# When a whisker buckles before it pierces a coating

A tin whisker grows from a finish, crosses an air gap and meets the conformal coating on the conductor opposite. As it keeps growing, the force at its tip rises until the whisker buckles or the coating is pierced. This guide finds the length above which buckling comes first. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. The whisker is a straight, uniform, solid cylinder of radius $a$. Its length between root and coating is $L$. It is linearly elastic with Young's modulus $E$, and a bend of curvature $\kappa$ stores the energy $\tfrac12 EI\kappa^2$ per unit length, where $I$ is the second moment of area of the cross-section.
2. The coordinate $x$ runs from the root, $x=0$, to the coating, $x=L$. The sideways deflection is $w(x)$, with small slopes, so $\kappa=w''$.
3. The root is clamped: $w(0)=0$ and $w'(0)=0$.
4. The tip is pinned: it cannot shift sideways, so $w(L)=0$, but it can turn freely.
5. The flat end face meets the coating at right angles. The coating surface stays in place until the mean pressure on that face reaches the puncture pressure $H$.
6. Growth at the root slowly raises the compressive force $P$ from zero. No other load acts.

"Buckling" means that the straight shape stops being a minimum of the energy. The result concerns which event begins first.

## Step 1: The force that pierces

The end face has area $\pi a^2$, so piercing begins at

$$F_{\text{pierce}}=\pi a^2H .$$

This force does not depend on $L$.

**Predict:** Will the buckling force grow or shrink as the whisker gets longer? What does your answer imply about the side of the critical length on which buckling comes first?

The next steps show that it shrinks as $1/L^2$. Long whiskers therefore buckle first, and short ones pierce first.

## Step 2: The energy of a small bend

Bending the whisker stores the energy

$$U_{\text{bend}}=\frac12\int_0^L EI\,w''^2\,dx .$$

A bent line between two fixed ends is longer than a straight one. For small slopes, the extra length is

$$\delta=\int_0^L\left(\sqrt{1+w'^2}-1\right)dx\simeq\frac12\int_0^L w'^2\,dx .$$

**Predict:** The whisker is already squeezed between root and coating. Does this extra length raise or lower its compressive energy?

It lowers it, because the material can relax toward its unsqueezed length. Let $S$ be the axial stiffness and $s$ the compression before bending, so that $P=Ss$. The bend reduces the compression to $s-\delta$, and the axial energy changes by

$$\frac12S(s-\delta)^2-\frac12Ss^2=-P\delta+\frac12S\delta^2 .$$

Since $\delta$ is of second order in $w$, the last term is of fourth order. To second order, the total change is

$$\Delta U=\frac12\int_0^L\left(EI\,w''^2-P\,w'^2\right)dx .$$

The straight shape is stable as long as $\Delta U>0$ for every nonzero $w$ that meets the end conditions.

## Step 3: From energy to a differential equation

Define the quotient

$$Q[w]=\frac{\int_0^L w''^2\,dx}{\int_0^L w'^2\,dx}.$$

Then $\Delta U>0$ for every allowed bend exactly when $P/(EI)$ is below the minimum of $Q$. Above that minimum, the minimising shape makes $\Delta U$ negative. The buckling force is therefore

$$P_{\text{cr}}=EI\,\min Q .$$

By the variational theorem for regular self-adjoint eigenvalue problems, this minimum is attained. Call its value $k^2$. Replace the minimising $w$ by $w+\varepsilon\eta$, where $\eta(0)=\eta'(0)=\eta(L)=0$. The derivative of $Q$ with respect to $\varepsilon$ must vanish at $\varepsilon=0$, which gives

$$\int_0^L\left(w''\eta''-k^2w'\eta'\right)dx=0 .$$

Integrate the first term by parts twice and the second once. The end conditions on $\eta$ remove every boundary term but one:

$$w''(L)\,\eta'(L)+\int_0^L\left(w''''+k^2w''\right)\eta\,dx=0 .$$

**Predict:** The function $\eta$ is arbitrary inside the interval, and so is its slope at the tip. What two statements follow?

Both parts must vanish separately:

$$w''''+k^2w''=0,\qquad w''(L)=0 .$$

The second statement says that a freely turning tip carries no bending moment.

Conversely, take any nonzero solution of this boundary problem. Multiplying its equation by $w$ and integrating by parts gives $Q[w]=k^2$. The minimum of $Q$ therefore belongs to the smallest positive $k$ that has a nonzero solution.

## Step 4: Fit the four end conditions

The general solution is

$$w=A+Bx+C\cos kx+D\sin kx .$$

Write $z=kL$ and take the conditions in turn.

- $w(0)=0$ gives $A=-C$.
- $w'(0)=0$ gives $B=-kD$.
- $w''(L)=0$ gives $C\cos z+D\sin z=0$.
- $w(L)=0$, combined with the previous line, gives $A+BL=0$.

The first, second and fourth results give $C=-zD$. Putting this into the third gives

$$D\,(\sin z-z\cos z)=0 .$$

If $D=0$, all four coefficients vanish and the whisker is straight. A bent shape therefore requires

$$\sin z=z\cos z .$$

Here $\cos z$ cannot be zero, since $\sin z$ would then vanish at the same point. The condition may thus be written $\tan z=z$.

The bent shape is

$$w=D\left[z(1-\cos kx)+\sin kx-kx\right].$$

## Step 5: Find the smallest root

**Predict:** Let $g(z)=\sin z-z\cos z$. Differentiate it. Where does $g$ rise, and where does it fall?

The derivative is $g'(z)=z\sin z$. From $g(0)=0$, the function rises throughout $0<z<\pi$ and reaches $g(\pi)=\pi$. It has no zero in that interval. It then falls for $\pi<z<2\pi$, passing $g(3\pi/2)=-1$. The first positive root $z_1$ therefore lies between $\pi$ and $3\pi/2$. Numerically,

$$z_1=4.4934,\qquad z_1^2=20.191.$$

The buckling force is

$$P_{\text{cr}}=\frac{z_1^2EI}{L^2}.$$

**Check by energy.** The trial shape $w=x^2(L-x)(3L-2x)$ meets the clamped and pinned conditions. Its quotient is $Q=21/L^2$. This lies above $z_1^2/L^2$, as it must for a trial shape that is not the minimiser.

## Step 6: What must the pin supply?

Let $R$ be the sideways force of the coating on the tip. Moment balance about a section at $x$ reads

$$EI\,w''=R(L-x)-Pw .$$

Substituting the bent shape and $P=EIk^2$ gives

$$R=PkD .$$

**Predict:** Suppose the coating holds the tip by dry friction with coefficient $\mu>0$. Can friction act as the pin when buckling begins?

Yes. Holding the tip requires $|R|\le\mu P$, or $k|D|\le\mu$. Every sufficiently small bend meets this condition, so friction can supply the pin at the onset.

## Step 7: Compare the two forces

For the circular cross-section, use polar coordinates with $y=r\sin\theta$:

$$I=\int_0^{2\pi}\!\int_0^a r^2\sin^2\theta\;r\,dr\,d\theta=\frac{\pi a^4}{4}.$$

**Predict:** Set the buckling force below the piercing force. Which power of $a$ will remain in the critical length?

The condition $P_{\text{cr}}<F_{\text{pierce}}$ becomes

$$\frac{z_1^2E}{L^2}\,\frac{\pi a^4}{4}<\pi a^2H .$$

Divide by $\pi a^2H$ and multiply by $L^2$, both positive:

$$L^2>\frac{z_1^2}{4}\,a^2\,\frac{E}{H}.$$

Taking the positive square root gives the result:

$$\boxed{L>L_c=\frac{z_1}{2}\,a\sqrt{\frac EH}=2.25\;a\sqrt{\frac EH}}$$

One power of $a$ remains. Doubling the radius doubles the critical length, while a fourfold puncture pressure halves it.

The force rises continuously from zero, so the smaller threshold is reached first. For $L>L_c$ the whisker buckles before it pierces. For $L<L_c$ the coating is pierced first. At $L=L_c$ the two thresholds coincide.

## Step 8: Which stress must the whisker bear elastically?

The mean compressive stress at buckling is

$$\sigma_{\text{cr}}=\frac{P_{\text{cr}}}{\pi a^2}=H\left(\frac{L_c}{L}\right)^2 .$$

**Predict:** What is the largest value of this stress among whiskers with $L\ge L_c$?

It is $H$, reached at $L=L_c$. The premise of linear elasticity must therefore hold up to a compressive stress $H$, which corresponds to an axial strain $H/E$.

## Practice: Let the tip slide

Suppose the coating exerts no sideways force, while the axial force keeps its direction. Find the new critical length before reading the solution.

**Solution.** The condition $w(L)=0$ is dropped, so $\eta(L)$ is now arbitrary. The boundary term that it multiplies must vanish:

$$w'''(L)+k^2w'(L)=0 .$$

For the general solution, $w'''+k^2w'=k^2B$, so $B=0$. The clamped root then gives $D=0$ and $A=-C$. What remains is $w=A(1-\cos kx)$. The moment-free tip requires $\cos kL=0$, whose smallest positive root is $kL=\pi/2$. Replacing $z_1$ by $\pi/2$ in Step 7 gives

$$L_{\text{slide}}=\frac{\pi}{4}\,a\sqrt{\frac EH}.$$

The pinned critical length is larger by the factor $2z_1/\pi=2.86$. A whisker long enough to buckle first with a pinned tip is therefore also long enough with a sliding one.

## Numerical illustration: a tin whisker and a urethane coating

Take a model whisker of radius $a=1$ µm with an assumed Young's modulus $E=50$ GPa. Give the model coating an assumed puncture pressure $H=20$ MPa. Let the clear gap be $L=200$ µm.

**Predict:** Will this whisker buckle or pierce first?

The critical length is

$$L_c=\frac{z_1}{2}\,a\sqrt{\frac EH}=112\ \text{µm}.$$

The gap is longer, so buckling should come first. The forces confirm it:

$$P_{\text{cr}}=\frac{z_1^2E\pi a^4}{4L^2}=19.8\ \text{µN},\qquad F_{\text{pierce}}=\pi a^2H=62.8\ \text{µN}.$$

In this model, the whisker buckles before the force at its tip reaches the piercing force.

The falling curve of the buckling force crosses the level piercing force at $L_c$, a length of 112 µm. Both forces are plotted against the whisker length $L$, with $a=1$ µm, $E=50$ GPa and $H=20$ MPa held fixed. To the left of the crossing the piercing force is the lower threshold, and to the right the buckling force is.

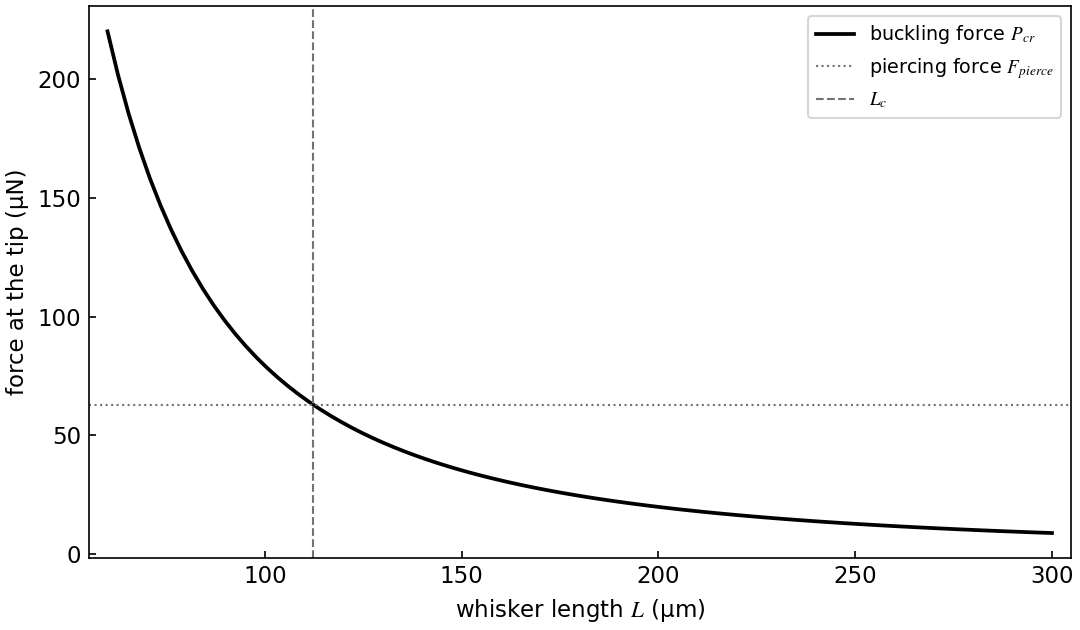

